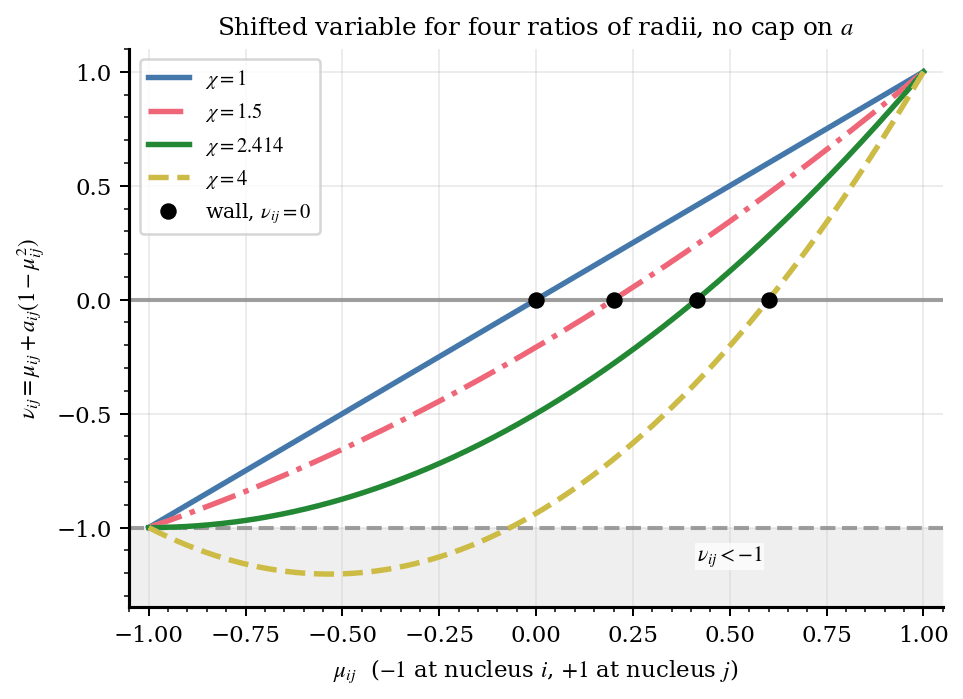

**Tariq:** These curves shift the wall between two atoms in Becke's division of a molecule into fuzzy cells. The ratio of radii is $\chi=R_i/R_j$, and $\mu_{ij}$ is the difference of the distances to the two nuclei, divided by their separation. All four curves do the job: each keeps its ends at $\pm1$ and crosses zero at the wall we asked for. So $\chi=4$ is as usable as the rest.

**Leilani:** I say the figure shows a limit, and yellow is past it. Walk along it from nucleus $i$. Where does it next meet the dashed line at $-1$?

**Tariq:** Just before the midplane. So that point gets the same $\nu_{ij}$ as the nucleus itself?

**Leilani:** And therefore the same share for atom $i$, namely 1. In between, the share is lower. Take one smoothing step, $p(\nu)=\tfrac32\nu-\tfrac12\nu^3$, with share $s=\tfrac12(1-p)$. At the bottom of the dip, $\nu\approx-1.2$ gives $p\approx-0.94$ and $s\approx0.97$. Moving away from nucleus $i$, its share falls, then recovers.

**Tariq:** Three per cent is little, and repeating $p$ shrinks it further. But I concede: the share should only fall on the way to $j$. Where does the trouble start?

**Leilani:** In the lower left corner. The slope there is $1+2a_{ij}$, and you can read $a_{ij}$ without solving anything: at $\mu_{ij}=0$ the formula on the vertical axis leaves only $a_{ij}$.

**Tariq:** So each curve's height above the midplane mark tells me how it leaves the corner. Yellow is at about $-0.9$ there, which makes its starting slope about $-0.8$. It has to dive.

**Leilani:** Now read green at the same place and put that into $1+2a_{ij}$.

**Tariq:** It leaves the corner flat. Any larger $\chi$ would send it below the line.

**Leilani:** That's why the method caps $a_{ij}$. Ask for $\chi=4$, and the wall stays at green's black dot.